# Anderson pseudospins and the reduced BCS Hamiltonian

## Model and conventions

The reduced BCS Hamiltonian describes electrons that scatter in pairs of zero total momentum and opposite spin:

$$\hat H=\sum_k \xi_k\,(\hat n_{k\uparrow}+\hat n_{-k\downarrow})-V\sum_{k,k'} c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}\,c_{-k'\downarrow}c_{k'\uparrow}. \tag{1}$$

The operators $c$ obey the fermion anticommutation rules, and $\hat n=c^\dagger c$. We use these conventions throughout.

- The energy $\xi_k=\xi_{-k}$ is measured from the chemical potential, which is held fixed.
- The constant $V>0$ is an attraction, and the double sum includes $k=k'$.
- "Level $k$" means the two orbitals $(k\uparrow,-k\downarrow)$. Sums run over the $M$ levels with $|\xi_k|<\epsilon_c$; levels beyond this cutoff do not interact and are left out.
- In the continuum limit, $\sum_k\to N_0\int_{-\epsilon_c}^{\epsilon_c}d\xi$, where $N_0$ is the constant single-spin density of states of the whole sample. Then $M=2N_0\epsilon_c$, and the dimensionless coupling is $\lambda=N_0V$.
- Pseudospins are dimensionless. A hat marks the operator, and the same letter without a hat is its expectation value.

## Problem 1. A spin from two fermions

Define

$$\hat s_k^+=c^\dagger_{k\uparrow}c^\dagger_{-k\downarrow},\qquad \hat s_k^-=c_{-k\downarrow}c_{k\uparrow},\qquad \hat s_k^z=\tfrac12(\hat n_{k\uparrow}+\hat n_{-k\downarrow}-1),$$

with $\hat s_k^\pm=\hat s_k^x\pm i\hat s_k^y$. Show that these operators obey the angular momentum algebra, and find the spin carried by each of the four states of a level.

**Solution.** Label the two orbitals 1 and 2. Anticommuting the operators gives

$$\hat s^+\hat s^-=\hat n_1\hat n_2,\qquad \hat s^-\hat s^+=(1-\hat n_1)(1-\hat n_2).$$

The difference of these products is $\hat n_1+\hat n_2-1=2\hat s^z$. The operator $\hat s^+$ adds two electrons and so raises $\hat s^z$ by one. Operators of different levels commute, because each contains an even number of fermion operators. Hence

$$[\hat s_k^+,\hat s_{k'}^-]=2\hat s_k^z\,\delta_{kk'},\qquad [\hat s_k^z,\hat s_{k'}^\pm]=\pm\hat s_k^\pm\,\delta_{kk'}, \tag{2}$$

which is the algebra of independent spins.

To find their length, introduce $\hat m=\hat n_1-\hat n_2$. Since $\hat n^2=\hat n$ for each orbital, $(\hat s^z)^2=\tfrac14(1-\hat m^2)$ and $\hat s^+\hat s^-+\hat s^-\hat s^+=1-\hat m^2$. Therefore

$$\hat{\mathbf s}^2=(\hat s^z)^2+\tfrac12(\hat s^+\hat s^-+\hat s^-\hat s^+)=\tfrac34(1-\hat m^2).$$

| State of the level | $m$ | $s^z$ | Pseudospin |
|---|---|---|---|
| empty | $0$ | $-1/2$ | $1/2$, down |
| both orbitals filled | $0$ | $+1/2$ | $1/2$, up |
| one electron, in $k\uparrow$ | $+1$ | $0$ | $0$ |
| one electron, in $-k\downarrow$ | $-1$ | $0$ | $0$ |

The empty and the paired state form a spin-$\tfrac12$ doublet. A singly occupied level is annihilated by all three components of $\hat{\mathbf s}$, and we call it **blocked**.

## Problem 2. The Hamiltonian in spin form

Rewrite (1) with pseudospins, and show that a blocked level stays blocked.

**Solution.** On all four states of a level, $\xi_k(\hat n_{k\uparrow}+\hat n_{-k\downarrow})=2\xi_k\hat s_k^z+\xi_k$. Each interaction term is a product $\hat s_k^+\hat s_{k'}^-$. We drop the constant $\sum_k\xi_k$ from here on and obtain

$$\boxed{\;\hat H=\sum_k 2\xi_k\,\hat s_k^z-V\sum_{k,k'}\hat s_k^+\hat s_{k'}^-\;} \tag{3}$$

No approximation has entered.

Adding or removing a pair changes both occupations of a level equally, so $\hat m_k$ commutes with every pseudospin and hence with $\hat H$. The set of blocked levels is therefore conserved. A blocked level contributes nothing to either sum in (3): its single electron has the energy $\xi_k$ contained in the dropped constant, and it can neither accept nor supply a pair.

For a given set of blocked levels, (3) is thus a Hamiltonian of spins $\tfrac12$ on the unblocked levels. With $\hat S^\pm=\sum_k\hat s_k^\pm$, the interaction is $-V\hat S^+\hat S^-$. The first term of (3) favours spin up for $\xi_k<0$ and spin down for $\xi_k>0$. The second contains $-2V(\hat s_k^x\hat s_{k'}^x+\hat s_k^y\hat s_{k'}^y)$ for every two distinct levels and favours a common direction in the $xy$ plane.

## Problem 3. Equation of motion and mean field

Find the Heisenberg equations of the pseudospins. Then make the mean-field approximation, defined as replacing $V\hat S^-$ in these equations by the complex number

$$\Delta=V\sum_k s_k^- \tag{4}$$

and $V\hat S^+$ by $\Delta^*$. Show that each spin precesses about an effective field.

**Solution.** We use $\hbar\,d\hat A/dt=i[\hat H,\hat A]$. From (2), $[\hat S^+,\hat s_k^-]=2\hat s_k^z$ and $[\hat S^\pm,\hat s_k^z]=\mp\hat s_k^\pm$, so

$$\hbar\frac{d\hat s_k^-}{dt}=-2i\xi_k\hat s_k^- -2iV\hat s_k^z\hat S^-,\qquad \hbar\frac{d\hat s_k^z}{dt}=iV\left(\hat s_k^+\hat S^- -\hat S^+\hat s_k^-\right).$$

After the replacement, the expectation values obey

$$\hbar\frac{ds_k^-}{dt}=-2i\xi_ks_k^- -2i\Delta s_k^z,\qquad \hbar\frac{ds_k^z}{dt}=i\left(\Delta s_k^+-\Delta^*s_k^-\right).$$

Write $\Delta=\Delta'+i\Delta''$ and $s_k^-=s_k^x-is_k^y$. Separating real and imaginary parts gives

$$\begin{aligned}\hbar\,\dot s_k^x&=2\Delta''s_k^z-2\xi_ks_k^y,\\ \hbar\,\dot s_k^y&=2\xi_ks_k^x+2\Delta's_k^z,\\ \hbar\,\dot s_k^z&=-2\Delta's_k^y-2\Delta''s_k^x.\end{aligned}$$

These are the components of a cross product:

$$\boxed{\;\hbar\frac{d\mathbf s_k}{dt}=\mathbf b_k\times\mathbf s_k,\qquad \mathbf b_k=(-2\Delta',\;2\Delta'',\;2\xi_k)\;} \tag{5}$$

For real $\Delta$ the field is $\mathbf b_k=(-2\Delta,0,2\xi_k)$. The same motion follows from the single-level Hamiltonian

$$\hat h_k=\mathbf b_k\cdot\hat{\mathbf s}_k=2\xi_k\hat s_k^z-\Delta\hat s_k^+-\Delta^*\hat s_k^-. \tag{6}$$

With this sign convention $\mathbf b_k$ is an energy, and a spin has its lowest energy when it is antiparallel to $\mathbf b_k$.

Equation (5) conserves each length $|\mathbf s_k|$, since the cross product is perpendicular to $\mathbf s_k$. Summing the $z$ equation over $k$ and using (4) gives $i(\Delta\Delta^*-\Delta^*\Delta)/V=0$, so the mean electron number is conserved too.

## Problem 4. The ground texture

Evaluate the energy of a product of pure spin-$\tfrac12$ states, one for each level. Identify its mean-field part and minimise that part.

**Solution.** For $k\ne k'$ the expectation value of $\hat s_k^+\hat s_{k'}^-$ factorises. For $k=k'$ it equals $\tfrac12+s_k^z$, whereas the factorised form is $s_k^+s_k^-=\tfrac14-(s_k^z)^2$. The difference is $(\tfrac12+s_k^z)^2$, so

$$\langle\hat H\rangle=\mathcal E-V\sum_k\left(\tfrac12+s_k^z\right)^2,\qquad \mathcal E=\sum_k2\xi_ks_k^z-\frac{|\Delta|^2}{V}. \tag{7}$$

The term that separates $\langle\hat H\rangle$ from $\mathcal E$ is at most $VM=2\lambda\epsilon_c$ in magnitude. At fixed $\lambda$ this bound is independent of the sample volume, while $\mathcal E$ is proportional to $N_0$ and thus to the volume. We take $\mathcal E$ as the mean-field energy. Its gradient is $\partial\mathcal E/\partial\mathbf s_k=\mathbf b_k$, so the motion (5) conserves it.

To minimise $\mathcal E$, introduce a free complex parameter $D$. Because $|D-\Delta|^2\ge0$,

$$\mathcal E=\min_D\left[\frac{|D|^2}{V}+\sum_k\mathbf b_k(D)\cdot\mathbf s_k\right],$$

where $\mathbf b_k(D)$ is the field (5) with $D$ in place of $\Delta$, and the minimum lies at $D=\Delta$. At fixed $D$ the spins are independent. Each is best placed antiparallel to its field, where it contributes $-\sqrt{\xi_k^2+|D|^2}$. A blocked level would contribute zero, so blocking does not lower the energy. It remains to minimise

$$W(D)=\frac{|D|^2}{V}-\sum_k\sqrt{\xi_k^2+|D|^2}. \tag{8}$$

The derivative of $W$ with respect to $|D|^2$ is $1/V-\sum_k\tfrac12(\xi_k^2+|D|^2)^{-1/2}$, which increases monotonically towards $1/V$. If $V\sum_k1/(2|\xi_k|)>1$, it starts negative and has a single zero, which is the minimum. The phase of $D$ is free, and we choose $D=\Delta$ real and positive. With $E_k=\sqrt{\xi_k^2+\Delta^2}$, the ground texture is

$$\boxed{\;s_k^x=\frac{\Delta}{2E_k},\qquad s_k^y=0,\qquad s_k^z=-\frac{\xi_k}{2E_k}\;} \tag{9}$$

and the condition for the minimum is the gap equation

$$\frac1V=\sum_k\frac1{2E_k}. \tag{10}$$

Inserting (9) into (4) gives (10) again, so the texture generates the field that holds it in place.

As $\xi_k$ rises through zero, the spins turn from near $+z$ through $+x$ to near $-z$ over an energy range set by $\Delta$. To recover the wave function, write each spin as $(u_k+v_k\hat s_k^+)|0\rangle$ with $u_k,v_k\ge0$ and $u_k^2+v_k^2=1$, where $|0\rangle$ is empty. Then $s_k^z=v_k^2-\tfrac12$ and $s_k^x=u_kv_k$, and (9) is the BCS state

$$\prod_k\left(u_k+v_kc^\dagger_{k\uparrow}c^\dagger_{-k\downarrow}\right)|0\rangle,\qquad v_k^2=\frac12\left(1-\frac{\xi_k}{E_k}\right).$$

## Problem 5. The pairing instability

In the continuum limit, solve the gap equation and find the energy gained relative to the Fermi sea.

**Solution.** The Fermi sea is the texture with $\Delta=0$, in which the spins jump from up to down at $\xi=0$. The integral of $1/|\xi|$ diverges there, so the condition $V\sum_k1/(2|\xi_k|)>1$ holds for every $V>0$. The sharp jump is therefore unstable against tilting into the plane.

This tilting turns the Fermi sea into the ground texture (9), whose components are plotted against $\xi/\Delta$, a variable in which their shape is the same for every coupling. The jump of $s^z$ is smoothed over a few $\Delta$, while $s^x$, which is zero in the Fermi sea, peaks at $1/2$ at the Fermi level. The two components have equal magnitude at $|\xi|=\Delta$, and farther out $s^x$ falls off only slowly, as $\Delta/(2|\xi|)$.

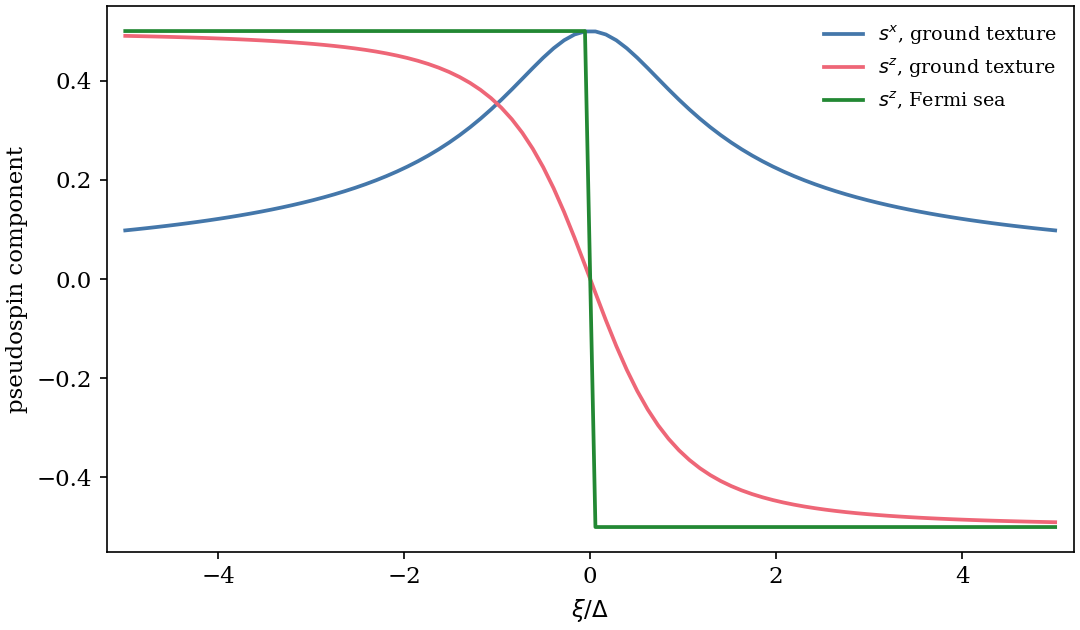

Call the ground-state solution $\Delta_0$. Equation (10) becomes

$$\frac1\lambda=\int_0^{\epsilon_c}\frac{d\xi}{\sqrt{\xi^2+\Delta_0^2}}=\operatorname{arsinh}\frac{\epsilon_c}{\Delta_0},\qquad \Delta_0=\frac{\epsilon_c}{\sinh(1/\lambda)}. \tag{11}$$

The sum in (8) is $N_0\left[\epsilon_c\sqrt{\epsilon_c^2+\Delta_0^2}+\Delta_0^2\operatorname{arsinh}(\epsilon_c/\Delta_0)\right]$. By (11), its second term cancels $\Delta_0^2/V$. Since $W(0)=-N_0\epsilon_c^2$, the condensation energy is

$$E_{\rm cond}=W(0)-W(\Delta_0)=N_0\epsilon_c\left(\sqrt{\epsilon_c^2+\Delta_0^2}-\epsilon_c\right). \tag{12}$$

For $\epsilon_c\gg\Delta_0$ this tends to $N_0\Delta_0^2/2$.

## Problem 6. Precession in a fixed field

Tilt one spin by an angle $\theta$ from its ground direction and hold $\Delta$ fixed. Find its motion, and relate the frequency to the spectrum of $\hat h_k$.

**Solution.** Use the orthonormal vectors

$$\mathbf n_k=\frac{(\Delta,0,-\xi_k)}{E_k},\qquad \mathbf e_k=\frac{(\xi_k,0,\Delta)}{E_k},\qquad \mathbf y=(0,1,0).$$

The ground spin is $\mathbf n_k/2$ and the field is $\mathbf b_k=-2E_k\mathbf n_k$. The products $\mathbf n_k\times\mathbf e_k=-\mathbf y$ and $\mathbf n_k\times\mathbf y=\mathbf e_k$ give

$$\mathbf b_k\times\mathbf e_k=2E_k\,\mathbf y,\qquad \mathbf b_k\times\mathbf y=-2E_k\,\mathbf e_k.$$

A spin that starts tilted towards $\mathbf e_k$ therefore follows

$$\mathbf s_k(t)=\tfrac12\cos\theta\;\mathbf n_k+\tfrac12\sin\theta\,\left(\mathbf e_k\cos\Omega_kt+\mathbf y\sin\Omega_kt\right),$$

with an angular frequency that is independent of $\theta$:

$$\boxed{\;\Omega_k=\frac{2E_k}{\hbar}\;} \tag{13}$$

On the doublet, $\hat h_k$ has the eigenvalues $\pm|\mathbf b_k|/2=\pm E_k$, and on the two blocked states it is zero. Starting from the ground state, it costs $E_k$ to block the level, which creates one quasiparticle. Reversing the spin costs $2E_k$, the energy of two quasiparticles. A tilted spin is a superposition of the ground and reversed states, and $\Omega_k$ is their beat frequency.

## Problem 7. Letting the field respond

When many spins move, $\Delta$ changes through (4). Linearise (5) about the ground texture with this feedback included. For discrete levels placed symmetrically about $\xi=0$, with none at zero, find the lowest frequency of the deviations that are odd in $\xi$.

**Solution.** A small deviation that preserves the spin length has the form $\delta\mathbf s_k=p_k\mathbf e_k+q_k\mathbf y$. It changes $\Delta$ by $\delta_x-i\delta_y$, where

$$\delta_x=V\sum_k\frac{\xi_k}{E_k}p_k,\qquad \delta_y=V\sum_kq_k.$$

The field changes by $\delta\mathbf b=(-2\delta_x,-2\delta_y,0)$. To first order, the right side of (5) is $\mathbf b_k\times\delta\mathbf s_k+\delta\mathbf b\times\mathbf n_k/2$, whose components give

$$\hbar\dot p_k=-2E_kq_k+\delta_y,\qquad \hbar\dot q_k=2E_kp_k-\frac{\xi_k}{E_k}\delta_x.$$

If $p_k$ and $q_k$ are odd in $\xi_k$, then $\delta_y=0$ and the equations keep them odd. Such a motion changes the magnitude of $\Delta$ and leaves its phase fixed. Eliminating $q_k$ yields

$$\hbar^2\ddot p_k=-4E_k^2p_k+2\xi_k\delta_x.$$

For an oscillation at a frequency $\omega$ different from every $\Omega_k$, the amplitudes are $p_k=2\xi_k\delta_x/(4E_k^2-\hbar^2\omega^2)$. Substitution into the definition of $\delta_x$ gives

$$\frac1V=\sum_k\frac{2\xi_k^2}{E_k(4E_k^2-\hbar^2\omega^2)}.$$

Subtract this from (10) and use $E_k^2-\xi_k^2=\Delta^2$:

$$(4\Delta^2-\hbar^2\omega^2)\sum_k\frac{1}{2E_k(4E_k^2-\hbar^2\omega^2)}=0. \tag{14}$$

The first factor vanishes at $\omega=2\Delta/\hbar$. Below that frequency both factors are positive, so there is no lower solution. The lowest amplitude oscillation thus lies at $2\Delta/\hbar$, the value that the fixed-field frequency (13) approaches as $\xi_k\to0$.

## Problem 8. From the transition temperature to the gap

Let each level be occupied with the Gibbs weights of $\hat h_k$ at temperature $T$, with $\Delta$ fixed self-consistently by (4). Find the transition temperature $T_c$ and relate it to $\Delta_0$.

**Solution.** Put $\beta=1/k_BT$. The thermal average includes all four states, with energies $-E_k,0,0,E_k$, so the partition function of a level is $Z_k=2+2\cosh\beta E_k=4\cosh^2(\beta E_k/2)$. The probability of blocking and the mean spin are

$$P_k=\frac{2}{Z_k}=\frac{1}{2\cosh^2(\beta E_k/2)},\qquad \mathbf s_k=\frac{\sinh\beta E_k}{Z_k}\,\mathbf n_k=\frac{\mathbf n_k}{2}\tanh\frac{\beta E_k}{2}. \tag{15}$$

The mean spin is still antiparallel to its field but is shorter than $\tfrac12$. For $\Delta\neq0$, equation (4) becomes

$$\frac1\lambda=\int_0^{\epsilon_c}\frac{\tanh(\beta E/2)}{E}\,d\xi,\qquad E=\sqrt{\xi^2+\Delta^2}. \tag{16}$$

The transition temperature is the temperature at which this solution reaches $\Delta=0$:

$$\frac1\lambda=\int_0^X\frac{\tanh x}{x}\,dx,\qquad X=\frac{\epsilon_c}{2k_BT_c}. \tag{17}$$

For weak coupling, $X\gg1$. Integrate by parts and use $\int_0^\infty\ln x\,\operatorname{sech}^2x\,dx=\ln(\pi/4)-\gamma$, where $\gamma$ is Euler's constant. This gives $1/\lambda\to\ln(4e^\gamma X/\pi)$. In the same limit (11) reads $\Delta_0\to2\epsilon_ce^{-1/\lambda}$. The coupling and the cutoff cancel between the two expressions:

$$\frac{\Delta_0}{k_BT_c}\to\pi e^{-\gamma}. \tag{18}$$

## Problem 9. A titanium film

A Ti film has $T_c$ = 0.4 K. Model it by (1) in mean field, with a uniform $\Delta$ and a constant density of states. Take as assumed parameters a cutoff $\epsilon_c$ = 30 meV, a single-spin density of states per volume of 2 × 10²² eV⁻¹ cm⁻³, and a square shape of side 5000 nm and thickness 50 nm. The results are those of this model.

(a) Find $\lambda$ and $\Delta_0$.

(b) Compare the level spacing with $\Delta_0$, and the term dropped from (7) with $E_{\rm cond}$.

(c) Tabulate the ground texture and the precession frequencies.

(d) Describe a spin at the Fermi level at $T$ = 0.2 K.

**Solution.**

(a) The thermal energy is $k_BT_c$ = 0.0345 meV, so $X$ = 435. Numerical integration of (17) gives $\lambda$ = 0.145, and (11) then gives $\Delta_0$ = 0.0608 meV. The ratio $\Delta_0/k_BT_c$ = 1.764 agrees with the limit (18), which is 1.764. To this precision the gap is fixed by $T_c$, and the assumed cutoff serves to set $\lambda$.

(b) Multiplying the density of states per volume by the volume gives $N_0$ = 2.50 × 10¹⁰ eV⁻¹. The mean level spacing $1/N_0$ is a fraction 6.6 × 10⁻⁷ of $\Delta_0$, so the turning region $|\xi|<\Delta_0$ holds 3.0 × 10⁶ pseudospins. Equation (12) gives $E_{\rm cond}$ = 46.2 eV. The term dropped from (7) is at most $2\lambda\epsilon_c$ = 8.70 meV, a fraction 1.9 × 10⁻⁴ of the condensation energy.

(c) Equations (9) and (13) give the following values.

| $\xi/\Delta_0$ | $s^x$ | $s^z$ | Pair occupation $v^2$ | $\Omega/2\pi$ (GHz) | Period (ps) |
|---|---|---|---|---|---|
| $-2$ | 0.224 | 0.447 | 0.947 | 65.7 | 15.2 |
| $-1$ | 0.354 | 0.354 | 0.854 | 41.6 | 24.0 |
| $0$ | $1/2$ | $0$ | $1/2$ | 29.4 | 34.0 |
| $1$ | 0.354 | -0.354 | 0.146 | 41.6 | 24.0 |
| $2$ | 0.224 | -0.447 | 0.053 | 65.7 | 15.2 |

The spin at the Fermi level points along $x$ and is an equal superposition of the empty and the paired state. Reversing it costs $2\Delta_0$ = 0.122 meV. Its precession frequency, 29.4 GHz, is the lowest in the texture, and by (14) it is also the lowest frequency of small amplitude oscillations of $\Delta$ about the ground state.

(d) Solving (16) numerically at 0.2 K gives $\Delta$ = 0.0582 meV, or 0.957 times $\Delta_0$. By (15), a level at $\xi=0$ is blocked with probability 0.064, and its mean pseudospin has length 0.467. That spin still points along $x$, and when tilted in the fixed field it precesses at $\Omega/2\pi$ = 28.1 GHz.